\section*{Silane-to-halide feed lines for metals and silicides}

One mole of a metal halide $\mathrm{MX}_n$ reacts with $s$ moles of silane, $\mathrm{SiH_4}$. The solid product has the overall composition $\mathrm{MSi}_x$ with $x\ge 0$, and $x=0$ denotes the pure metal. The gas products are $h$ moles of $\mathrm{HX}$, $y$ moles of $\mathrm{SiX_4}$ and $z$ moles of $\mathrm{H_2}$. Here X is one halogen, and all amounts are counted per mole of $\mathrm{MX}_n$.

Complete use means that no $\mathrm{MX}_n$ and no $\mathrm{SiH_4}$ leave the reactor, and that all metal ends in the solid. The reactor runs in a steady state, so ratios of molar flows equal ratios of amounts. In a plane with the halide flow on the horizontal axis and the silane flow on the vertical axis, a fixed $s$ is a ray from the origin with slope $s$. This ray is the feed line of the solid.

\subsection*{Problem 1. Silane as a carrier of halogen}

Tungsten metal is to be made from $\mathrm{WF_6}$ and $\mathrm{SiH_4}$. All fluorine leaves as $\mathrm{SiF_4}$, so $h=0$. Find the feed ratio $s$.

\textit{Predict first: which element fixes the amount of silane, when the solid contains no silicon at all?}

\paragraph{Solution.} Fluorine fixes it. Each $\mathrm{SiF_4}$ removes four fluorine atoms and needs one silicon atom. Six fluorine atoms per tungsten atom therefore need
\begin{equation}
s=y=\frac{6}{4}=\frac{3}{2}.
\end{equation}
The hydrogen of the silane leaves as $\mathrm{H_2}$, two moles per mole of silane, so $z=3$. Doubling all amounts gives whole coefficients:
\begin{equation}
\mathrm{2\,WF_6+3\,SiH_4\longrightarrow 2\,W+3\,SiF_4+6\,H_2}.
\end{equation}
Both sides hold 2 W, 12 F, 3 Si and 12 H.

\subsection*{Problem 2. Silicon in the solid, hydrogen halide in the gas}

Now let the solid be $\mathrm{MSi}_x$ and let $h$ moles of $\mathrm{HX}$ leave per metal atom. Find $s$, $y$ and $z$ in terms of $n$, $x$ and $h$.

\textit{Predict first: does a mole of $\mathrm{HX}$ raise or lower the silane demand, and by how much?}

\paragraph{Solution.} The reaction is
\begin{equation}
\mathrm{MX}_n+s\,\mathrm{SiH_4}\longrightarrow \mathrm{MSi}_x+h\,\mathrm{HX}+y\,\mathrm{SiX_4}+z\,\mathrm{H_2}.
\end{equation}
The metal is balanced as written. The other three elements give
\begin{equation}
\mathrm{Si}:\; s=x+y,\qquad \mathrm{X}:\; n=h+4y,\qquad \mathrm{H}:\; 4s=h+2z .
\label{eq:balances}
\end{equation}
The halogen balance yields $y=(n-h)/4$. The silicon balance then gives the feed ratio
\begin{equation}
s=x+\frac{n-h}{4}.
\label{eq:feed}
\end{equation}
The hydrogen balance gives the remaining product:
\begin{equation}
z=2s-\frac{h}{2}=2x+\frac{n}{2}-h .
\label{eq:hydrogen}
\end{equation}

Each mole of $\mathrm{HX}$ lowers the silane demand by a quarter of a mole, because it carries off one halogen atom that would otherwise occupy a quarter of an $\mathrm{SiX_4}$ molecule. The two terms of (\ref{eq:feed}) have separate tasks: $x$ is the silicon that stays, and $(n-h)/4$ is the silicon that leaves with halogen.

For given $n$ and $x$, the three balances contain four unknowns, $s$, $y$, $z$ and $h$. One further piece of information, such as a value of $h$, is needed to select a feed line.

\subsection*{Problem 3. How much hydrogen halide can form?}

Find the largest $h$ that the element balances permit, and the smallest feed ratio that goes with it. Then find how the result changes when $w$ moles of $\mathrm{H_2}$ are fed along with each mole of $\mathrm{MX}_n$.

\textit{Predict first: can tungsten metal form from $\mathrm{WF_6}$ and $\mathrm{SiH_4}$ with all six fluorine atoms leaving as $\mathrm{HF}$?}

\paragraph{Solution.} No product amount may be negative. The condition $y\ge 0$ gives $h\le n$. The condition $z\ge 0$, applied to (\ref{eq:hydrogen}), gives $h\le 2x+n/2$. Both hold when
\begin{equation}
0\le h\le h_{\max}=\min\!\left(n,\;2x+\frac{n}{2}\right).
\label{eq:hmax}
\end{equation}
Since $s$ falls as $h$ rises, the smallest feed ratio belongs to $h_{\max}$. Inserting the two candidates in (\ref{eq:feed}) gives $x$ and $x/2+n/8$, and the smaller $h$ corresponds to the larger $s$:
\begin{equation}
s_{\min}=\max\!\left(x,\;\frac{x}{2}+\frac{n}{8}\right).
\label{eq:smin}
\end{equation}
The largest feed ratio belongs to $h=0$ and is $x+n/4$.

For tungsten metal, $n=6$ and $x=0$ give $h_{\max}=3$. Six moles of $\mathrm{HF}$ are therefore excluded: setting $h=6$ in (\ref{eq:feed}) would give $s=0$, a feed with no hydrogen in it. At the limit, all hydrogen is bound in $\mathrm{HF}$:
\begin{equation}
\mathrm{4\,WF_6+3\,SiH_4\longrightarrow 4\,W+12\,HF+3\,SiF_4}.
\end{equation}

\textit{Predict again: which of the three balances does added $\mathrm{H_2}$ change?}

It changes the hydrogen balance, which becomes $4s+2w=h+2z$, where $z$ counts all $\mathrm{H_2}$ in the exhaust. The silicon and halogen balances stay as they were, and so does (\ref{eq:feed}). The new hydrogen result is
\begin{equation}
z=2x+\frac{n}{2}-h+w,
\qquad
h_{\max}=\min\!\left(n,\;2x+\frac{n}{2}+w\right).
\end{equation}
With $x=0$ and $w=n/2$ the value $h=n$ becomes possible, and $s=0$. This is the reduction of the halide by hydrogen alone, $\mathrm{MX}_n+(n/2)\,\mathrm{H_2}\rightarrow \mathrm{M}+n\,\mathrm{HX}$. In the problems that follow, $w=0$.

\subsection*{Problem 4. Three feed lines for tungsten}

Find the feed ratios for $\mathrm{W}$, $\mathrm{W_5Si_3}$ and $\mathrm{WSi_2}$ from $\mathrm{WF_6}$, first with $h=0$ and then with $h=h_{\max}$.

\textit{Predict first: what is $x$ for $\mathrm{W_5Si_3}$?}

\paragraph{Solution.} The formula must be written per metal atom. Five tungsten atoms share three silicon atoms, so $x=3/5$. With $n=6$, equations (\ref{eq:feed}), (\ref{eq:hmax}) and (\ref{eq:smin}) give the following values.

\begin{center}
\begin{tabular}{lcccc}
\hline
Solid & $x$ & $s$ at $h=0$ & $h_{\max}$ & $s_{\min}$ \\
\hline
$\mathrm{W}$ & 0 & 1.5 & 3.0 & 0.75 \\
$\mathrm{W_5Si_3}$ & 3/5 & 2.1 & 4.2 & 1.05 \\
$\mathrm{WSi_2}$ & 2 & 3.5 & 6.0 & 2.00 \\
\hline
\end{tabular}
\end{center}

At a common $h$, the difference between two feed ratios equals the difference between the two values of $x$, because the halogen term cancels. The last column does not have this property, since each of its entries belongs to its own $h_{\max}$.

The table also shows why a feed ratio without a value of $h$ does not identify the solid. A ratio of 2 lies between the lines of $\mathrm{W}$ and $\mathrm{W_5Si_3}$ at $h=0$, yet it is the exact ratio for $\mathrm{WSi_2}$ at $h=6$.

The lines of the three solids fall in parallel when $s$ is plotted against $h$, here for $n=6$ and without added $\mathrm{H_2}$. Only their parts on or above the rising line $s=h/4$, where $z=0$, are permitted: $\mathrm{W}$ and $\mathrm{W_5Si_3}$ reach this limit at their $h_{\max}$, while $\mathrm{WSi_2}$ stays above it up to $h=6$. The horizontal line $s=2$ meets the line of $\mathrm{W_5Si_3}$ at $h=0.4$ and that of $\mathrm{WSi_2}$ at $h=6$, so the same feed ratio belongs to either solid, depending on $h$.

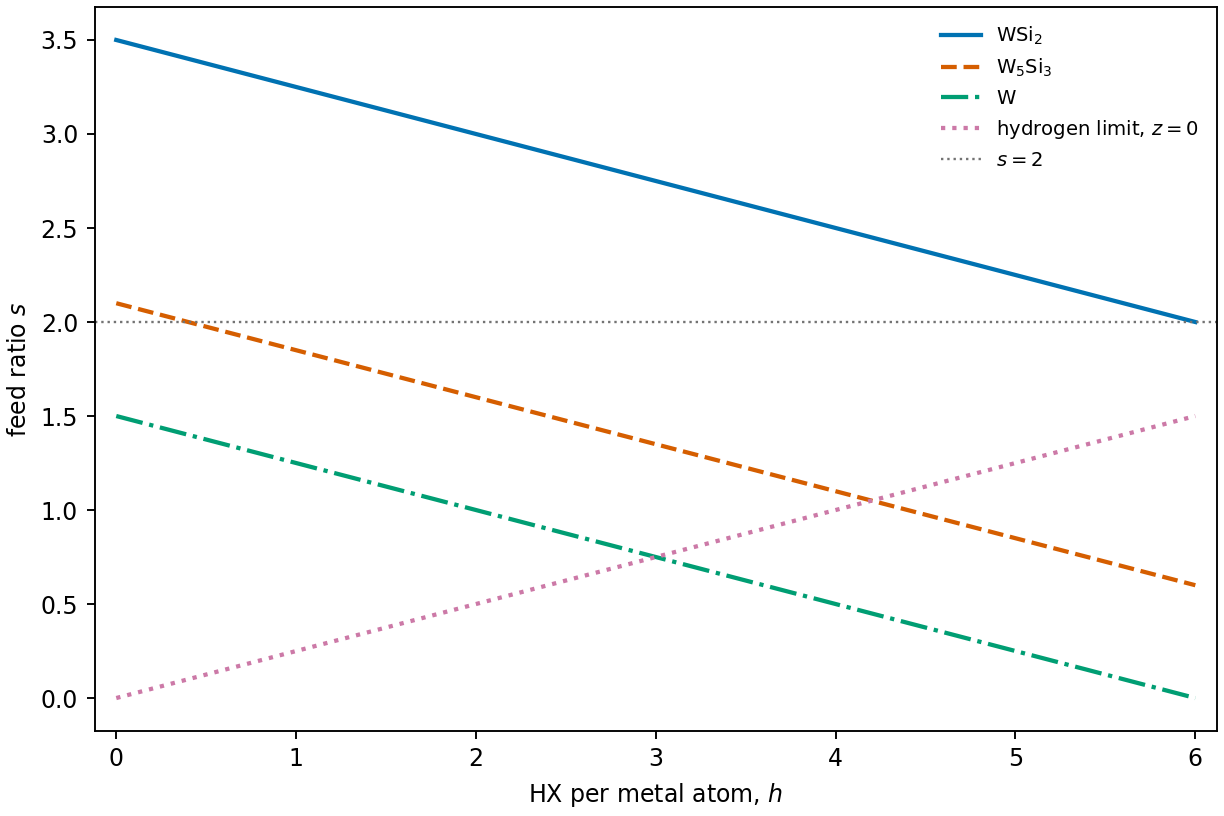

\subsection*{Problem 5. A feed between two lines}

Let the solid be a mixture of two phases, $\mathrm{MSi}_{x_A}$ and $\mathrm{MSi}_{x_B}$, with $x_A<x_B$. The feed ratio is $r$, and $h$ moles of $\mathrm{HX}$ leave per metal atom. Find the share $f_B$ of metal atoms that end in phase B. Evaluate it for a model film of $\mathrm{W_5Si_3}$ and $\mathrm{WSi_2}$, with $r=3$ and $h=0$.

\textit{Predict first: is the share linear in $r$, or does it curve?}

\paragraph{Solution.} Let $\bar x$ be the number of silicon atoms per metal atom in the whole solid. Equation (\ref{eq:feed}) rests on element balances, so it holds for $\bar x$ as well:
\begin{equation}
\bar x=r-\frac{n-h}{4}.
\label{eq:mean}
\end{equation}
The metal atoms divide as $f_A+f_B=1$, and the silicon in the solid is
\begin{equation}
\bar x=(1-f_B)\,x_A+f_B\,x_B .
\end{equation}
Solving for $f_B$ and replacing each composition by its feed ratio at the same $h$, $s_A=x_A+(n-h)/4$ and $s_B=x_B+(n-h)/4$, gives
\begin{equation}
f_B=\frac{\bar x-x_A}{x_B-x_A}=\frac{r-s_A}{s_B-s_A}.
\label{eq:lever}
\end{equation}
The share is linear in $r$ at fixed $h$. It is 0 on line A and 1 on line B. Outside this interval one of the shares would be negative, so the assumed pair of phases cannot satisfy the balances there.

For the model film,
\begin{equation}
f_B=\frac{3-2.1}{3.5-2.1}=0.643.
\end{equation}
This is the share of tungsten atoms in $\mathrm{WSi_2}$. It is neither a mass fraction nor a volume fraction.

\subsection*{Problem 6. Finding $h$ from the exhaust}

An exhaust analysis gives the amount ratio $\rho$ of $\mathrm{HX}$ to $\mathrm{SiX_4}$. Express $h$ and the feed ratio for $\mathrm{MSi}_x$ through $\rho$.

\textit{Predict first: which balance links $\mathrm{HX}$ and $\mathrm{SiX_4}$ without involving the solid?}

\paragraph{Solution.} The halogen balance does, because the solid contains no halogen. With $h=\rho y$, it reads $n=(\rho+4)\,y$, so that
\begin{equation}
y=\frac{n}{4+\rho},\qquad h=\frac{\rho\, n}{4+\rho}.
\label{eq:exhaust}
\end{equation}
The silicon balance $s=x+y$ then gives
\begin{equation}
s=x+\frac{n}{4+\rho}.
\label{eq:feedrho}
\end{equation}
For $\rho=0$ this is the line with $h=0$. A growing $\rho$ lowers the feed line towards $s=x$, as far as the hydrogen condition (\ref{eq:hmax}) permits.

\subsection*{Problem 7. Molybdenum disilicide from $\mathrm{MoF_6}$ and $\mathrm{SiH_4}$}

A film of $\mathrm{MoSi_2}$, 50 nm thick, is to cover one face of a wafer of diameter 300 mm in 120 s. All molybdenum fed ends in this film, and all fluorine leaves as $\mathrm{SiF_4}$. Find the reaction, the permitted range of feed ratios if $h$ were different, and the two gas flows.

The film is assumed to have the density of the bulk C11$_b$ crystal, with lattice constants $a=3.20519$ \AA{} and $c=7.84461$ \AA{} (compiled values, Pavlosiuk 2022). Flows are stated in standard cubic centimetres per minute. A standard cubic centimetre is the amount of ideal gas that fills 1 cm$^3$ at $T_0=273.15$ K and $p_0=101325$ Pa.

\textit{Predict first: of the silicon fed, does more than half reach the film?}

\paragraph{Solution.} Insert $n=6$, $x=2$ and $h=0$ in (\ref{eq:feed}):
\begin{equation}
s=2+\frac{6}{4}=\frac{7}{2}.
\end{equation}
Equation (\ref{eq:hydrogen}) gives $z=7$. In whole coefficients the reaction is
\begin{equation}
\mathrm{2\,MoF_6+7\,SiH_4\longrightarrow 2\,MoSi_2+3\,SiF_4+14\,H_2}.
\end{equation}
Of seven silicon atoms, four enter the film and three leave as $\mathrm{SiF_4}$. The share in the film is 4/7, which is more than half.

For other values of $h$, the hydrogen limit is $2x+n/2=7$ and the halogen limit is $n=6$. The halogen limit is the lower one, so $h$ can run from 0 to 6, and $s$ from 7/2 down to 2. The lower end is
\begin{equation}
\mathrm{MoF_6+2\,SiH_4\longrightarrow MoSi_2+6\,HF+H_2}.
\end{equation}

\textit{Predict the next step: what must be counted to turn a thickness into a gas flow?}

The molybdenum atoms in the film must be counted. The C11$_b$ structure is body-centred tetragonal with one formula unit per lattice point, hence two in the cell of volume $a^2c$. The volume per formula unit is
\begin{equation}
v=\frac{a^2c}{2}=40.3\ \mathrm{\AA^3}.
\end{equation}
A film of thickness $d$ on a disc of diameter $D$ contains $N=\pi D^2d/(4v)$ molybdenum atoms, and each of them arrives as one molecule of $\mathrm{MoF_6}$. The standard volume of that gas is
\begin{equation}
V=\frac{N k_{\mathrm B}T_0}{p_0}=\frac{\pi D^2 d}{4v}\,\frac{k_{\mathrm B}T_0}{p_0}=3.26\ \mathrm{cm^3}.
\end{equation}
Spread evenly over the deposition time, this is a $\mathrm{MoF_6}$ flow of 1.63 standard cubic centimetres per minute. The silane flow is 7/2 times as large, 5.71 standard cubic centimetres per minute.

\subsection*{Problem 8. Correcting the feed line}

The flows of Problem 7 are running, with $r=7/2$. An exhaust analysis now gives an $\mathrm{HF}$ to $\mathrm{SiF_4}$ ratio of $\rho=0.5$. Find the composition of the film and the silane flow that restores $\mathrm{MoSi_2}$ at the same $\mathrm{MoF_6}$ flow. Use complete use of both gases, and assume that $\rho$ stays the same when the silane flow is changed.

\textit{Predict first: is the film too rich or too poor in silicon?}

\paragraph{Solution.} Fluorine that leaves as $\mathrm{HF}$ takes no silicon along, so the film is too rich in silicon. Equation (\ref{eq:exhaust}) gives
\begin{equation}
y=\frac{6}{4+\rho}=1.33,\qquad h=\rho y=0.667.
\end{equation}
The silicon that does not leave as $\mathrm{SiF_4}$ stays in the solid:
\begin{equation}
\bar x=\frac{7}{2}-y=2.17.
\end{equation}
If the solid is taken as a mixture of $\mathrm{MoSi_2}$ and free silicon, the free silicon amounts to $\bar x-2=0.167$ atoms per molybdenum atom. This equals $h/4$, the amount by which (\ref{eq:feed}) lowers the silane demand.

The corrected feed ratio follows from (\ref{eq:feedrho}) with $x=2$:
\begin{equation}
s=2+\frac{6}{4+\rho}=3.33.
\end{equation}
At the unchanged $\mathrm{MoF_6}$ flow, the silane flow has to be lowered from 5.71 to 5.44 standard cubic centimetres per minute. The operating point then lies on the $\mathrm{MoSi_2}$ feed line that belongs to the measured exhaust ratio.